\section*{How does the conversion gain of a junction floating diffusion scale, and when is it linear?}

\textbf{Question.} I reset a floating diffusion to 2.8 V. Its capacitance is an abrupt junction in parallel with a constant $C_p$, and $C_p$ equals the zero-bias junction value $C_{j0}$. What is the voltage after a charge $Q$ is collected? Which parameters control the nonlinearity, and which limit am I in?

\textbf{Answer.} Take an n-type node on a grounded p-type substrate, at reverse bias $V$. In the depletion approximation, with built-in potential $\phi$, the differential junction capacitance is $C_j=C_{j0}/\sqrt{1+V/\phi}$. The far plate of $C_p$ is at fixed potential, and nothing leaks after the reset to $V_r$. Collecting $N$ electrons, $Q=eN>0$, lowers $V$; we keep to $0\le V\le V_r$.

\subsection*{The curve}

Write $s=\sqrt{1+V/\phi}$, $v=V_r/\phi$, $s_r=\sqrt{1+v}$ and $r=C_{j0}/C_p$. Charge conservation gives
\begin{equation}
Q=\int_V^{V_r}(C_p+C_j)\,dV'=C_p(V_r-V)+2C_{j0}\phi\,(s_r-s).
\end{equation}
Since $V=\phi(s^2-1)$, this is the quadratic $(s+r)^2=(s_r+r)^2-Q/(C_p\phi)$. Its positive root gives
\begin{equation}\label{eq:V}
V=\phi\left[\left(\sqrt{(s_r+r)^2-\frac{Q}{C_p\phi}}-r\right)^2-1\right].
\end{equation}
The full swing, to $V=0$, takes $Q_m=C_p\phi\,[v+2r(s_r-1)]$.

\subsection*{Dimensional analysis}

Six quantities built from charge and voltage form four groups: $V/\phi$, $Q/(C_p\phi)$, $r$ and $v$. Referring everything to the reset point removes one more. With $U=V_r+\phi$ and $C_r=C_p+C_{j0}/s_r$, define
\begin{equation}
x=\frac{Q}{C_rU},\qquad y=\frac{V_r-V}{U},\qquad f=\frac{C_{j0}/s_r}{C_r}=\frac{r}{r+s_r}.
\end{equation}
Here $f$ is the junction's share of the capacitance at reset. Let $w=1-s/s_r$, the fractional shrinkage of the depletion layer. Then $y=2w-w^2$ and $x=2w-(1-f)w^2$, so
\begin{equation}\label{eq:y}
y=x-fw^2,\qquad w=\frac{x}{1+\sqrt{1-(1-f)x}}.
\end{equation}
The shape depends on $f$ alone. The conversion gain at the node is $G=-dV/dN=e/(C_p+C_j)$, starting from $G_r=e/C_r$. Multiplying both capacitances by $\lambda$ multiplies the charge at each voltage by $\lambda$ and divides the gain by $\lambda$.

\subsection*{Small and large charge}

Inserting $w=x/2+(1-f)x^2/8+\dots$ in \eqref{eq:y} gives
\begin{equation}\label{eq:series}
y=x-\frac f4x^2-\frac{f(1-f)}8x^3+O(x^4).
\end{equation}
The quadratic term would match the linear one at $x=4/f$, out of reach because $w<1$ implies $x<2$. The end of the linear regime is therefore set by a tolerance. Define the shortfall below the initial tangent, $\delta=1-y/x=fw/[2-(1-f)w]$. Solving for $w$ gives the charge at which it is reached,
\begin{equation}\label{eq:tol}
x_\delta=\frac{4f\delta}{[f+(1-f)\delta]^2},
\end{equation}
provided $\delta$ does not exceed the full-swing shortfall $\delta_m$ given below. For $\delta\ll f$, $Q_\delta\simeq4\delta C_rU/f$. In that regime, adding $C_p$ at fixed junction and reset lowers the gain as $1/C_r$ and extends the linear charge range as $C_r^2$.

Near full swing, put $D=Q_m-Q$ and $C_0=C_p+C_{j0}$. Inverting $D=C_0V-C_{j0}V^2/(4\phi)+\dots$ gives
\begin{equation}
V=\frac{D}{C_0}+\frac{C_{j0}D^2}{4\phi C_0^3}+O(D^3),
\end{equation}
so the gain ends at $e/C_0$.

\subsection*{Small and large junction share}

For small $f$ at fixed $x<1$, set $w_0=1-\sqrt{1-x}$. Then $w=w_0-fw_0^2/[2(1-w_0)]+\dots$ and
\begin{equation}
y=x-fw_0^2+f^2\frac{w_0^3}{1-w_0}+O(f^3).
\end{equation}
The first correction dominates the second while $fw_0\ll1-w_0$. For $f$ near 1, expanding \eqref{eq:y} in $1-f$ gives
\begin{equation}
y=x-\frac{x^2}4+(1-f)\frac{x^2}4\left(1-\frac x2\right)+O\!\left((1-f)^2\right).
\end{equation}
The curve thus passes from a straight line to a parabola. The capacitances cross, $C_j=C_p$, at $s=r$, or $V=\phi(r^2-1)$. For $r<1$, $C_p$ is the larger throughout the swing; for $r>s_r$, the junction is.

\subsection*{Small and large reset voltage}

At full swing $w=1-1/s_r$, and the shortfall is
\begin{equation}
\delta_m=\frac{r(s_r-1)}{s_r(s_r+1+2r)}.
\end{equation}
Expanding at fixed $r$,
\begin{equation}\label{eq:lim}
\delta_m\simeq
\begin{cases}
\dfrac{rv}{4(1+r)}\left[1-\dfrac{4+3r}{4(1+r)}\,v\right], & v\ll1,\\[2ex]
\dfrac{r}{\sqrt v}\left[1-\dfrac{2(1+r)}{\sqrt v}\right], & \sqrt v\gg2(1+r).
\end{cases}
\end{equation}
It vanishes at both ends: a small swing hardly changes $C_j$, and a large one stores most of its charge on $C_p$. The crossover is the maximum, where $d\delta_m/ds_r=0$ requires $s_r^2-2s_r=1+2r$:
\begin{equation}
s_r=1+\sqrt{2+2r},\qquad \delta_m^{\max}=\frac{r}{\left(1+\sqrt{2+2r}\right)^2}.
\end{equation}
For your $r=1$ the shortfall cannot exceed $1/9$, reached at $V_r=8\phi$.

The full-swing shortfall $\delta_m$ is plotted against $v$ at $r=1$, together with the smaller of the two leading terms of \eqref{eq:lim}, $rv/[4(1+r)]$ and $r/\sqrt v$. The full result approaches these terms at the two ends but lies well below both around its broad maximum. The point marks the model node worked out below, at $v=3.50$, close to that maximum.

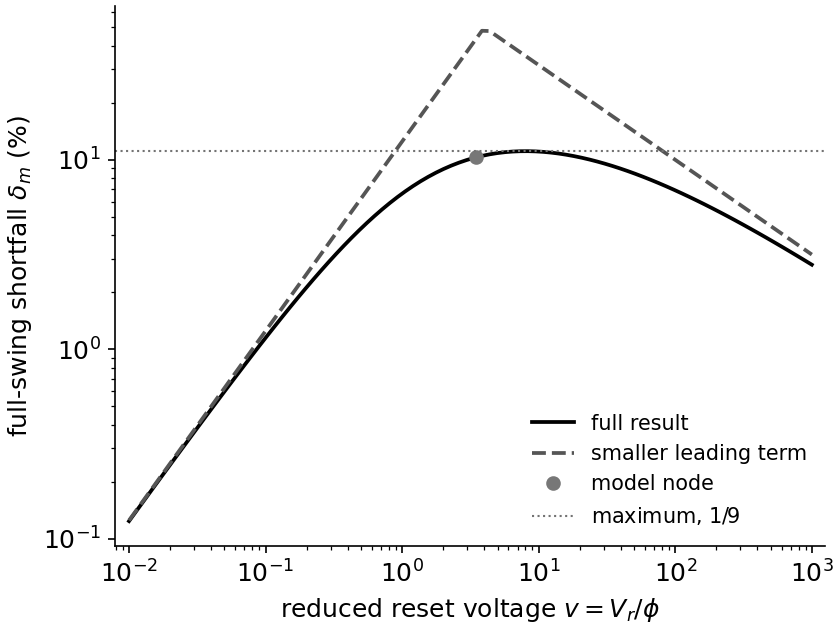

\subsection*{Your numbers}

Assume a model node with $\phi=0.8$ V and $C_p=C_{j0}=1$ fF. Then $v=3.50$, $f=0.320$ and $C_r=1.47$ fF. The gain falls from 109 to 80.1 $\mu$V per electron over a full swing of 28674 electrons, and the capacitance crossover sits at $V=0$.

By \eqref{eq:tol}, a shortfall of 1\% is reached at 3958 electrons, a swing of 0.427 V. At 20000 electrons, one, two and three terms of \eqref{eq:series} give swings of 2.178, 2.072 and 2.051 V, against 2.043 V from \eqref{eq:V}.

The corrections inside the brackets of \eqref{eq:lim} have magnitudes 3.06 and 2.14. Both exceed 1, so neither reset limit applies. The model node is in the crossover: its full-swing shortfall is 10.3\%, within a tenth of the maximum value of 11.1\% that occurs at $V_r=6.4$ V.